# Light-scattering diameter of a lognormal alumina abrasive: why does my estimate come out in millimetres?

## Question

I have a fine alumina abrasive for a polishing slurry, graded as "below 80 nm". I describe it by a lognormal number distribution with median diameter $d_g$ = 20 nm and geometric standard deviation $\sigma_g$ = 1.6. Treating the particles as small Rayleigh-scattering spheres, I want to predict the cumulant diameter from dynamic light scattering and compare it with the volume-median diameter.

When I put my numbers into the lognormal moment formula, the light-scattering diameter comes out in millimetres. That has to be wrong, but the units are right and I cannot find a mistake in the integrals. Which line is at fault, and what are the correct diameters?

## Answer

The width that belongs in the moment formula is $L=\ln\sigma_g$, and you get millimetres by inserting $\sigma_g$ itself. The cumulant diameter $d_c$ and the volume-median diameter $d_V$ are

$$d_c=\frac{\langle d^6\rangle}{\langle d^5\rangle}=d_g\,e^{11L^2/2},\qquad d_V=d_g\,e^{3L^2},$$

which for your distribution give 67.4 nm and 38.8 nm.

### Premises and notation

I treat the slurry as a model suspension with the following properties, and all the numbers below belong to that model.

1. The particles are homogeneous spheres of one material, in a Newtonian liquid of viscosity $\eta$ at temperature $T$.
2. The suspension is dilute: the spheres move independently, and light is scattered once.
3. Every sphere scatters by Rayleigh's law for particles small compared with the wavelength. Its induced dipole is proportional to its volume, so its scattered intensity is proportional to $d^6$.
4. Every sphere diffuses with the Stokes–Einstein coefficient for a no-slip surface, $D=k_BT/(3\pi\eta d)$.
5. The number distribution is lognormal, with no cut-off until the last section imposes one.

Angle brackets denote averages by number, $u=\ln(d/d_g)$ is the logarithmic size, and $\Phi$ is the cumulative distribution function of a standard normal variable. The geometric standard deviation is a factor: the diameters one standard deviation of $u$ below and above the median are $d_g/\sigma_g$ and $d_g\sigma_g$. Identical spheres therefore have $\sigma_g=1$.

For the optical and liquid parameters I use assumed round values: a vacuum wavelength $\lambda$ = 600 nm, a liquid refractive index $n$ = 1.3, $\eta$ = 0.001 Pa s, $T$ = 300 K and a scattering angle $\theta=\pi/2$.

### The wrong attempt

**This attempt is wrong. One of its four lines is faulty, and the diameters it produces are false.**

Scattered intensity goes as $d^6$ and the diffusion coefficient as $1/d$, so the diameter that matches the intensity-averaged diffusion coefficient is

$$d_c=\frac{\langle d^6\rangle}{\langle d^5\rangle}.\tag{W1}$$

The distribution is lognormal "with standard deviation $\sigma_g$", so the attempt writes the density of $u$ as

$$p_{\rm W}(u)=\frac{1}{\sigma_g\sqrt{2\pi}}\exp\left(-\frac{u^2}{2\sigma_g^2}\right).\tag{W2}$$

The Gaussian integral of $d^k=d_g^k e^{ku}$ over this density is

$$\langle d^k\rangle_{\rm W}=d_g^k\,e^{k^2\sigma_g^2/2}.\tag{W3}$$

Taking the ratio of the sixth and fifth moments, and the median of the $d^3$-weighted density, gives

$$d_c^{\rm W}=d_g\,e^{11\sigma_g^2/2},\qquad d_V^{\rm W}=d_g\,e^{3\sigma_g^2}.\tag{W4}$$

With your numbers the first exponent is 14.08. The **wrong** results are $d_c^{\rm W}$ = 26.1 mm and $d_V^{\rm W}$ = 43.3 µm.

### The symptom

The first warning is the size itself. The supposed cumulant diameter is 3.26 × 10⁵ times the grade limit and 4.34 × 10⁴ times the assumed wavelength, although the calculation started from spheres small compared with the wavelength.

The decisive test is to **make all the spheres identical**. If every sphere has diameter $d_g$, then $\langle d^6\rangle/\langle d^5\rangle=d_g^6/d_g^5=d_g$, and the volume median is $d_g$ too. Setting $\sigma_g=1$ in (W4) gives instead

$$d_c^{\rm W}=e^{11/2}\,d_g,\qquad d_V^{\rm W}=e^{3}\,d_g,$$

which are 245 and 20.1 times the diameter of every particle present. A weighted average of equal diameters cannot differ from that diameter, so (W4) is false whatever the optical conditions.

Three other checks let the error through. Dimensional analysis passes because $\sigma_g$ and $\ln\sigma_g$ are both pure numbers. The density (W2) is normalised and has the right median, since a Gaussian centred on $u=0$ has that median for any width. The ordering $d_g<d_V<d_c$ also survives, because it holds for any positive number in the place of the squared width.

### The faulty line

The fault is in **(W2)**. Line (W1) is correct, and (W3) and (W4) follow correctly from (W2), which is why rechecking the integrals finds nothing.

The width of a Gaussian in $u$ is the standard deviation of $u$. The diameter $d_g\sigma_g$ lies one standard deviation above the median, at $u=\ln\sigma_g$, so that width is

$$L=\sqrt{\langle u^2\rangle}=\ln\sigma_g.$$

Here $L$ = 0.470, whereas (W2) uses 1.6. The attempt thus describes a different powder, with geometric standard deviation $e^{\sigma_g}$ = 4.95.

Counting particles confirms this. The interval from $d_g/\sigma_g$ to $d_g\sigma_g$, which runs from 12.5 nm to 32 nm, must contain the fraction $2\Phi(1)-1$ of them, or 68.3%. The density (W2) puts $2\Phi(L/\sigma_g)-1$ there, or 23.1%. It also puts 19.3% of the particles above 80 nm, where the intended distribution has 0.159%.

### The mended derivation

**Step 1: what the cumulant diameter measures.** The scattering vector has magnitude $q=(4\pi n/\lambda)\sin(\theta/2)$. For independent Brownian spheres the cross terms between different particles average to zero in the field autocorrelation function, and each sphere contributes its own intensity times $e^{-q^2Dt}$ at delay $t$. With the Rayleigh weight, the normalised function is

$$g_1(t)=\frac{\left\langle d^6\,e^{-q^2D(d)\,t}\right\rangle}{\langle d^6\rangle}.\tag{1}$$

The first cumulant $\Gamma$ is defined as the initial decay rate of $\ln g_1$. Differentiating (1) and inserting the Stokes–Einstein coefficient gives

$$\Gamma=-\left.\frac{\mathrm d\ln g_1}{\mathrm dt}\right|_{t=0}=q^2\frac{\langle d^6D\rangle}{\langle d^6\rangle}=\frac{q^2k_BT}{3\pi\eta}\,\frac{\langle d^5\rangle}{\langle d^6\rangle}.\tag{2}$$

The cumulant diameter is defined as the diameter of identical spheres that would have this decay rate:

$$d_c=\frac{q^2k_BT}{3\pi\eta\,\Gamma}=\frac{\langle d^6\rangle}{\langle d^5\rangle}.\tag{3}$$

This proves (W1). The wavelength, angle, refractive index, viscosity and temperature have all cancelled, so the predicted diameters do not depend on the values assumed for them.

**Step 2: the distribution and its moments.** The correct density of $u$ is

$$p(u)=\frac{1}{L\sqrt{2\pi}}\exp\left(-\frac{u^2}{2L^2}\right),\qquad L=\ln\sigma_g.\tag{4}$$

Weighting by $d^k$ multiplies this by $d_g^ke^{ku}$. Completing the square,

$$ku-\frac{u^2}{2L^2}=\frac{k^2L^2}{2}-\frac{(u-kL^2)^2}{2L^2},$$

shows that

$$e^{ku}\,p(u)=e^{k^2L^2/2}\,p(u-kL^2).\tag{5}$$

The shifted Gaussian on the right integrates to one, so

$$\langle d^k\rangle=d_g^k\,e^{k^2L^2/2}.\tag{6}$$

Equation (5) also says that the $d^k$-weighted distribution is again lognormal, with the same $L$ and with its centre moved to $u=kL^2$. Its median diameter is therefore

$$d_{50,k}=d_g\,e^{kL^2}.\tag{7}$$

**Step 3: the two diameters.** Inserting (6) in (3) gives

$$\boxed{d_c=d_g\,e^{(36-25)L^2/2}=d_g\,e^{11L^2/2}}\tag{8}$$

Volume is proportional to $d^3$, so (7) with $k=3$ gives

$$\boxed{d_V=d_g\,e^{3L^2}}\tag{9}$$

At $\sigma_g=1$ we have $L=0$, and both reduce to $d_g$, as the test with identical spheres requires.

For your abrasive $L^2$ = 0.221, so $d_c/d_g$ = 3.37 and $d_V/d_g$ = 1.94. The light-scattering diameter exceeds the volume median by $e^{5L^2/2}$ = 1.74. These factors are the true size bias of the model: they arise because the three diameters weight the same particles differently.

The cumulant diameter also differs from the intensity median, which by (7) is $d_ge^{6L^2}$ = 75.3 nm. Equation (3) makes $1/d_c$ the intensity-weighted mean of $1/d$, and this harmonic mean lies below the intensity median by the factor $e^{-L^2/2}$.

**Step 4: the width from the same correlation function.** The second cumulant $\mu_2$ is the second derivative of $\ln g_1$ at $t=0$, which by (1) is the intensity-weighted variance of $q^2D$. Define the polydispersity index as $P=\mu_2/\Gamma^2$. Then (6) gives

$$P=\frac{\langle d^4\rangle\langle d^6\rangle}{\langle d^5\rangle^2}-1=e^{L^2}-1.\tag{10}$$

Substituting $e^{L^2}=1+P$ in (8) and (9) yields conversions in which $\sigma_g$ does not appear:

$$d_g=d_c\,(1+P)^{-11/2},\qquad d_V=d_c\,(1+P)^{-5/2}.\tag{11}$$

### The size of the error

The slip replaces $L^2$ by $\sigma_g^2$, which for your abrasive multiplies every exponent by $(\sigma_g/L)^2$ = 11.6. Dividing (W4) by (8) and (9) gives the error factors

$$\frac{d_c^{\rm W}}{d_c}=\exp\left[\frac{11}{2}\left(\sigma_g^2-L^2\right)\right],\qquad \frac{d_V^{\rm W}}{d_V}=\exp\left[3\left(\sigma_g^2-L^2\right)\right].\tag{12}$$

They are independent of $d_g$, so they apply to any median diameter with the same $\sigma_g$. The table compares the two calculations for $d_g$ = 20 nm and $\sigma_g$ = 1.6; its last row uses (2) with the assumed optical and liquid parameters.

| Quantity | Correct | With the slip (wrong) | Wrong ÷ correct |
|---|---|---|---|
| Volume median $d_V$ | 38.8 nm | 43.3 µm | 1120 |
| Cumulant diameter $d_c$ | 67.4 nm | 26.1 mm | 3.87 × 10⁵ |
| Ratio $d_c/d_V$ | 1.74 | 602 | 346 |
| Polydispersity index $P$ | 0.247 | 11.9 | 48.3 |
| Decay time $1/\Gamma$ | 0.414 ms | 160 s | 3.87 × 10⁵ |

A narrower distribution does not remove the error. The derivative of $\sigma_g^2-(\ln\sigma_g)^2$ with respect to $\sigma_g$ is $2(\sigma_g^2-\ln\sigma_g)/\sigma_g$, which is positive for $\sigma_g\ge1$ because $\sigma_g^2\ge\sigma_g>\ln\sigma_g$ there. The factors (12) are therefore smallest at $\sigma_g=1$, and the slip overestimates $d_c$ by a factor of at least 245 for every lognormal powder.

The wrong curves stay far above $d_g$ even for identical spheres, $\sigma_g=1$, where the correct ones meet at $d_g$. The plot shows the correct diameters (8) and (9) and the wrong ones (W4) against $\sigma_g$, on a logarithmic diameter axis, with $d_g$ held at 20 nm. The gaps widen as the distribution broadens, and at your $\sigma_g$ = 1.6 they reach factors of 3.87 × 10⁵ for $d_c$ and 1120 for $d_V$.

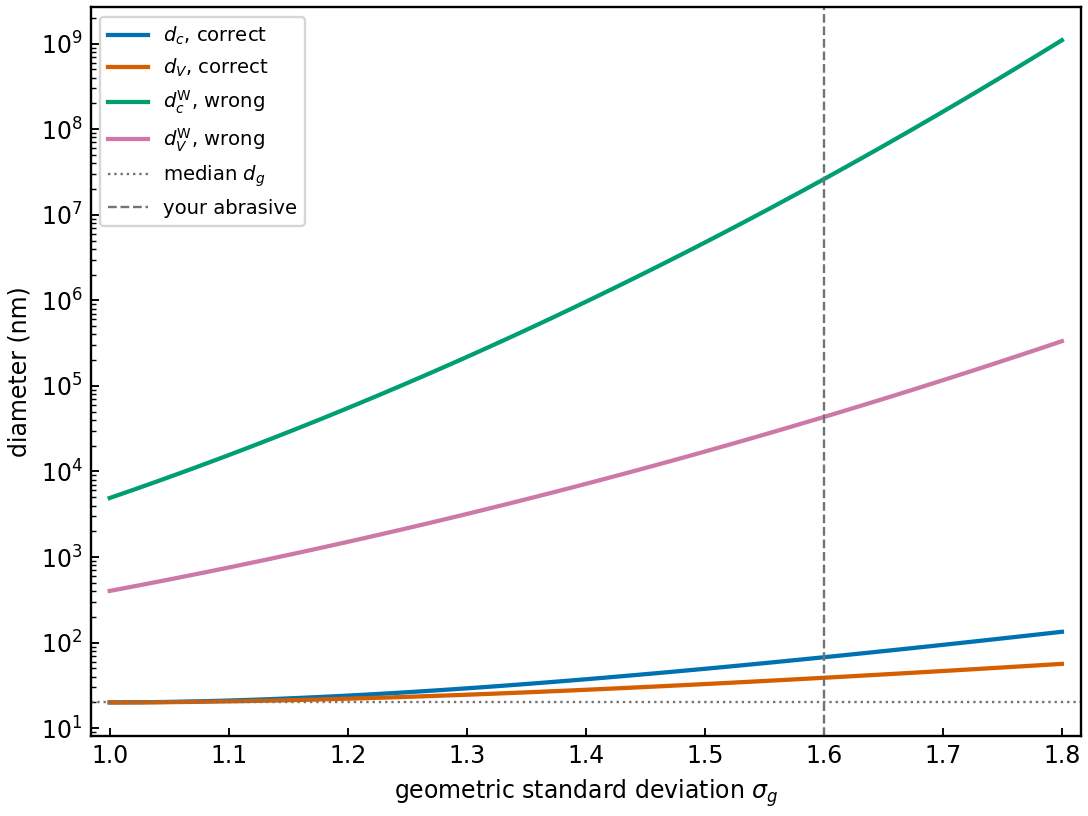

Used backwards, the slip errs by the same factor in the opposite direction. A light-scattering reading of 67.4 nm, converted to a number median with (W4), gives 5.17 × 10⁻⁵ nm, which is smaller than the Bohr radius. Equation (8) returns 20 nm.

### What "below 80 nm" means for the answer

The correct $d_g$, $d_V$ and $d_c$ all lie below the grade limit $d_{\max}$ = 80 nm, but the lognormal of premise 5 has a tail beyond it. By (5), the fraction of the $d^k$-weighted distribution above $d_{\max}$ is

$$f_k=1-\Phi(b-kL),\qquad b=\frac{\ln(d_{\max}/d_g)}{L}.\tag{13}$$

With $b$ = 2.95, the tail holds 0.159% of the particles and 6.18% of the volume, and it scatters 44.8% of the light.

If the grade means that this tail has been removed, keep $d_g$ and $L$ as the parameters of the uncut curve and stop each integral at $d_{\max}$. Each moment (6) then acquires the factor $\Phi(b-kL)/\Phi(b)$, and (3) becomes

$$d_c^{\rm cut}=d_g\,e^{11L^2/2}\,\frac{\Phi(b-6L)}{\Phi(b-5L)}.\tag{14}$$

The volume median becomes $d_V^{\rm cut}=d_V\,e^{Lz}$, where $z$ solves $\Phi(z)=\tfrac12\Phi(b-3L)$, so that half of the remaining volume lies below it.

A sharp cut at 80 nm thus gives a cumulant diameter of 51.2 nm and a volume median of 37.4 nm, while the full lognormal you specified gives **67.4 nm** and **38.8 nm**.